Ripple of a charge pump regulated by clock gating

A gated charge pump holds its output between two limits by running in bursts. Let the pump deliver the current Ip while it runs, let the load draw a constant current IL with 0 < IL < Ip, and let the output capacitance be CL. The comparator has the hysteresis Vh, and its decisions reach the pump after the same delay td on both edges. The peak-to-peak ripple ΔV and the fraction D of time during which the pump runs are then

  ΔV = Vh + Ip·td/CL
  D = IL/Ip

The ripple does not contain the load current. The position of the ripple band, the burst length and the burst frequency do contain it. This page derives all of these, then relaxes three premises in turn: equal delays, constant load and constant pump current.

Premises and conventions

V(t) is the output voltage against ground. The pump is a positive one: its current flows into the output node and raises V. All currents are counted as positive magnitudes.

(a) Output node. The capacitance CL is constant, and the pump and the load are the two other elements connected to the node.

(b) Pump. While it runs, it delivers the constant current Ip. This is the charge per clock period divided by the clock period, so the steps of single clock periods are smoothed out in V(t). While the clock is gated off, the pump delivers no current and takes none back.

(c) Load. The load draws the constant current IL, with 0 < IL < Ip.

(d) Comparator. It has a lower threshold Vlo and an upper threshold Vup, with Vh = Vup − Vlo > 0. Its output is either RUN or STOP. It changes from RUN to STOP when V rises to Vup, and from STOP to RUN when V falls to Vlo. At all other times it keeps its state.

(e) Delay. The pump current follows the comparator decision after a fixed time td. This time covers the whole path from the threshold crossing to the change of the pump current. It is the same for stopping and for starting.

(f) Start. At the beginning V lies below Vup, the comparator says RUN and the pump is running.

"Ripple" means the largest value of V minus the smallest value of V within one period of the steady cycle.

The two slopes

Kirchhoff's current law at the output node says that the capacitor receives the pump current minus the load current:

  CL·dV/dt = Ip − IL  (pump running)
  CL·dV/dt = −IL    (pump stopped)

Both right-hand sides are constant, so V(t) consists of straight segments. Because 0 < IL < Ip, the voltage rises whenever the pump runs and falls whenever it is stopped. The extremes of V therefore lie at the instants when the pump current switches. They do not lie at the threshold crossings, unless td = 0.

Following one cycle

Step 1: the upper threshold is crossed.
By premise (f) the pump runs and V rises at a constant rate, so V reaches Vup after a finite time. The comparator changes to STOP. The pump does not yet know this and runs on for the time td.

Step 2: the overshoot.
During this delay the net current into the capacitor is Ip − IL. The voltage gained is the net charge divided by CL:

  overshoot = (Ip − IL)·td/CL

At the end of the delay the pump stops, V turns downwards, and the maximum is

  Vmax = Vup + (Ip − IL)·td/CL

Step 3: the fall to the lower threshold.
V now falls with the slope −IL/CL. On its way down it passes Vup again, but the comparator is in the state STOP and reacts to Vlo alone. The fall from Vmax to Vlo takes the time (Vmax − Vlo)·CL/IL. This time is positive, because Vmax ≥ Vup > Vlo. The start decision is thus taken after the stop decision has been carried out, and two decisions are never under way at once.

Step 4: the undershoot.
At Vlo the comparator changes to RUN, but the pump stays off for another td. During this delay the load alone acts on the capacitor and removes the charge IL·td:

  undershoot = IL·td/CL

At the end of the delay the pump starts, V turns upwards, and the minimum is

  Vmin = Vlo − IL·td/CL

Step 5: the cycle closes.
V rises from Vmin with the slope (Ip − IL)/CL. It passes Vlo without effect, since the comparator is in the state RUN, and reaches Vup. Again the start decision has been carried out before the next stop decision is taken. At this instant the voltage is Vup, the comparator has just changed to STOP, the pump is running and no earlier decision is pending. This is exactly the situation of step 1. The equations and the delays are unchanged, so everything that follows repeats. The motion is periodic from the first crossing of Vup onwards, whatever the starting voltage below Vup was.

The ripple

Subtracting the two extremes gives

  ΔV = Vmax − Vmin
     = (Vup − Vlo) + (Ip − IL)·td/CL + IL·td/CL
     = Vh + Ip·td/CL

The load current cancels in the last line. A larger load slows the rise during the stop delay and so reduces the overshoot. The same load deepens the undershoot during the start delay. With equal delays the two changes have equal size, IL·td/CL, and opposite effect on the total.

The two terms have separate origins. Vh is the distance between the decisions. Ip·td/CL is the voltage step that the full pump current would produce on the unloaded capacitor within one delay. Setting Vh to smaller and smaller values therefore does not bring the ripple below Ip·td/CL.

The running fraction

Let T1 be the time per period during which the pump runs, and T0 the time during which it is stopped. While the pump runs, V climbs through the full height ΔV; while it is stopped, V descends through the same height. Dividing the height by the slopes gives

  T1 = CL·ΔV/(Ip − IL)
  T0 = CL·ΔV/IL

Their sum is the period:

  T = T1 + T0 = CL·ΔV·[1/(Ip − IL) + 1/IL]
    = CL·ΔV·Ip/[IL·(Ip − IL)]

The running fraction follows by division:

  D = T1/T = [1/(Ip − IL)]·[IL·(Ip − IL)/Ip] = IL/Ip

Charge conservation gives the same result without the slopes. Over one full period V returns to its initial value, so the capacitor gains no charge. The pump has delivered Ip·T1 and the load has taken IL·T. Equating the two gives T1/T = IL/Ip. This argument uses neither the thresholds nor the delay, which explains why D contains neither Vh nor td.

Burst length and burst frequency

Inserting ΔV into T1 gives

  T1 = (CL·Vh + Ip·td)/(Ip − IL)

For IL → 0 this tends to td + CL·Vh/Ip. A lightly loaded pump thus still runs in bursts of finite length. What grows without limit is the pause T0 between them.

The burst frequency is f = 1/T:

  f = IL·(Ip − IL)/(Ip·CL·ΔV)

Since ΔV does not depend on IL, the load enters through the product IL·(Ip − IL). Its derivative with respect to IL is Ip − 2·IL, which is positive below IL = Ip/2 and negative above. The frequency is therefore highest at half load:

  fmax = Ip/(4·CL·ΔV)

It falls towards zero at both ends of the load range. At the light end the pauses become long, and at the heavy end the bursts become long.

Where the ripple band sits

The load drops out of the height of the band, but not out of its position. Both Vmax and Vmin contain the term −IL·td/CL, so a change of the constant load shifts the whole band rigidly.

The time average of V follows from the straight segments. On each segment the average is the midpoint between its end values, (Vmax + Vmin)/2, and this is the same for the rising and the falling segment. Hence

  Vavg = (Vmax + Vmin)/2
       = (Vup + Vlo)/2 + (Ip − 2·IL)·td/(2·CL)

Below half load the average lies above the centre of the thresholds, and above half load it lies below. Differentiating with respect to IL gives

  dVavg/dIL = −td/CL

Seen by a load that changes from one constant value to another, the average output behaves like a source with the resistance td/CL. This resistance comes from the delay of the loop, since the constant current Ip of premise (b) contains no resistance of the pump itself.

Unequal delays

Let the delay be ts for stopping and tr for starting. The order of events in steps 1 to 5 is unchanged. The overshoot is now (Ip − IL)·ts/CL and the undershoot is IL·tr/CL, so

  ΔV = Vh + [Ip·ts + IL·(tr − ts)]/CL

The ripple is independent of the load precisely when tr = ts. If starting takes longer than stopping, the ripple grows with the load; if stopping takes longer, it shrinks with the load. The running fraction remains IL/Ip, because the charge balance did not use the delays.

A load that varies in time

Return to equal delays and let the load current vary between two bounds, Ia ≤ IL(t) ≤ Ib, with 0 < Ia and Ib < Ip. The voltage still rises whenever the pump runs and falls whenever it is stopped. V can exceed Vup during a stop delay and in the fall that follows it, and it gains at most (Ip − Ia)·td/CL. In the same way V can drop below Vlo during a start delay and in the rise that follows, and it loses at most Ib·td/CL. From the first crossing of Vup onwards,

  Vlo − Ib·td/CL ≤ V(t) ≤ Vup + (Ip − Ia)·td/CL

The width of this window is

  W = Vh + (Ip + Ib − Ia)·td/CL

Both limits are reached if the load equals Ia during a stop delay and Ib during a start delay. For Ia = Ib the window shrinks to the ripple ΔV. A supply limit that must hold through load changes has to be compared with W, while ΔV describes each constant load by itself.

The running fraction keeps its meaning as a long-time average. Over an observation time Tobs the pump delivers D·Ip·Tobs, and the load takes its mean current times Tobs. The difference is the charge gained by the capacitor, whose magnitude is at most CL·W. Dividing by Ip·Tobs shows that D differs from (mean load current)/Ip by at most CL·W/(Ip·Tobs), which tends to zero as Tobs grows.

A pump current that depends on the output voltage

Replace premise (b) by a pump with an output resistance Ro. While it runs, its current decreases linearly with the output voltage. Let Ip now denote its value at the upper threshold:

  Ipump(V) = Ip − (V − Vup)/Ro

The load is again constant, with 0 < IL < Ip. Below Vup the pump current exceeds Ip, so V still rises to the upper threshold. The undershoot is unchanged, because the pump is off while it develops. The overshoot needs a new calculation. Let y = V − Vup and count t from the crossing. Then

  CL·dy/dt = Ip − IL − y/Ro,  y(0) = 0

The solution is

  y(t) = (Ip − IL)·Ro·[1 − exp(−t/(Ro·CL))]

It vanishes at t = 0. Its derivative times CL is (Ip − IL)·exp(−t/(Ro·CL)), and this equals Ip − IL − y/Ro, as required. The solution increases throughout the delay, so the maximum of V still lies at t = td. With θ = td/(Ro·CL) the ripple becomes

  ΔVR = Vh + IL·td/CL + (Ip − IL)·Ro·[1 − exp(−θ)]

To compare this with the constant-current result, start from 1 − u ≤ exp(−u) ≤ 1 for u ≥ 0. Integrating all three parts from 0 to θ gives

  θ − θ²/2 ≤ 1 − exp(−θ) ≤ θ

Multiplying by (Ip − IL)·Ro and adding the other terms gives

  ΔV − δ ≤ ΔVR ≤ ΔV
  δ = (Ip − IL)·td²/(2·Ro·CL²)

Here ΔV = Vh + Ip·td/CL is the earlier formula, with Ip taken at the upper threshold. For this pump the formula is an upper bound, and the ripple lies below it by at most δ. The load dependence that Ro introduces is confined to this interval.

The charge balance also carries over. The load charge per period, IL·T, equals the pump current averaged over the running time, multiplied by T1. The running fraction is therefore IL divided by that average current.

Choosing the capacitor

Suppose that the ripple at constant load may not exceed a value Va > Vh. Solving Vh + Ip·td/CL ≤ Va for the capacitance gives

  CL ≥ Ip·td/(Va − Vh)

The load does not appear, so a pump sized for a strong current needs its full capacitor even when the load is small. Writing Ip = IL/D shows the cost of a short running time. The delay term becomes IL·td/(D·CL), so halving D at fixed load, delay and capacitance doubles it.

Numerical illustration: a standby pump at microampere load

Consider a model standby pump for an embedded memory array. The given load current is IL = 2 µA. The other parameters are assumed: a pump current Ip = 50 µA, an output capacitance CL = 100 pF, a hysteresis Vh = 50 mV and a delay td = 20 ns on both edges. All results below belong to this model.

The extremes, measured from the thresholds, are:

  overshoot = (Ip − IL)·td/CL = 9.60 mV
  undershoot = IL·td/CL = 0.400 mV

Together they give the delay term Ip·td/CL = 10 mV, and the ripple is

  ΔV = Vh + Ip·td/CL = 60 mV

The timing follows from the two slopes:

  running time T1 = 125 ns
  pause T0 = 3 µs
  period T = 3.125 µs
  burst frequency f = 320 kHz
  running fraction D = IL/Ip = 4 %

The average output lies 4.60 mV above the centre of the thresholds.

Now let the load rise to a second given value, 10 µA, and stay there. The overshoot becomes 8 mV and the undershoot 2 mV. Their sum has not changed, so the ripple is again 60 mV. The running fraction is now 20 %, and the burst frequency is 1330 kHz. The effective resistance td/CL = 200 Ω lowers the average output by 1.60 mV between the two loads.

The maximum and the minimum of the output voltage are compared with the two thresholds in the plot, as functions of the constant load current, with Ip = 50 µA, CL = 100 pF, Vh = 50 mV and td = 20 ns held fixed. Both extremes fall along parallel lines as the load grows, so the band moves down while its height stays at 60 mV. The overshoot above Vup shrinks by as much as the undershoot below Vlo grows.

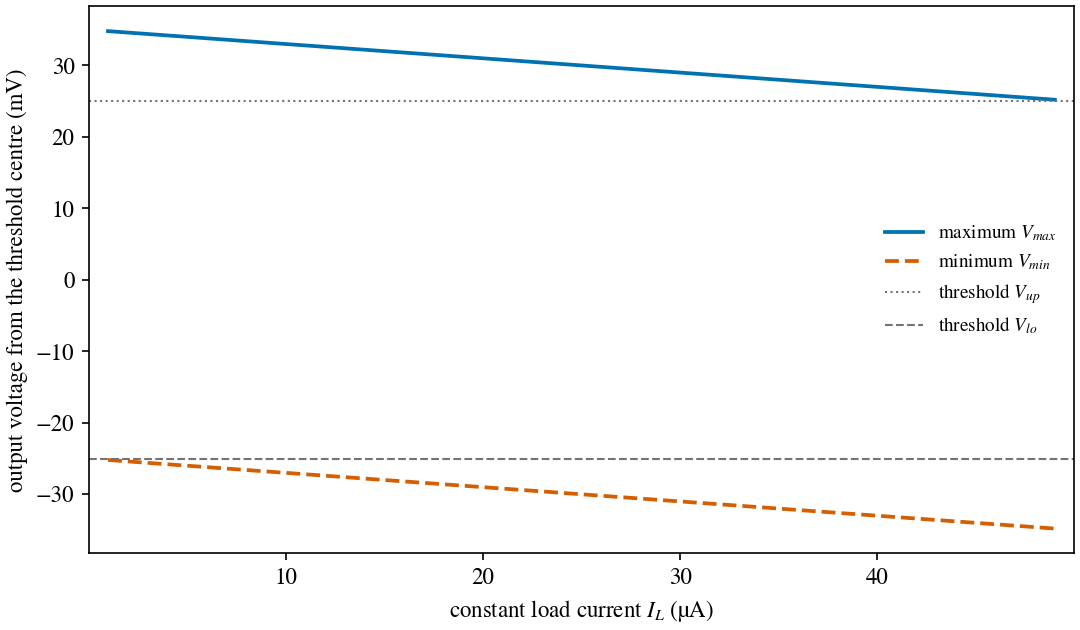

Finally, give the pump an assumed output resistance Ro = 100 kΩ and keep its current at the upper threshold equal to Ip. At the first load the ripple then lies 9.59 µV below the constant-current value, within the derived bound δ = 9.60 µV.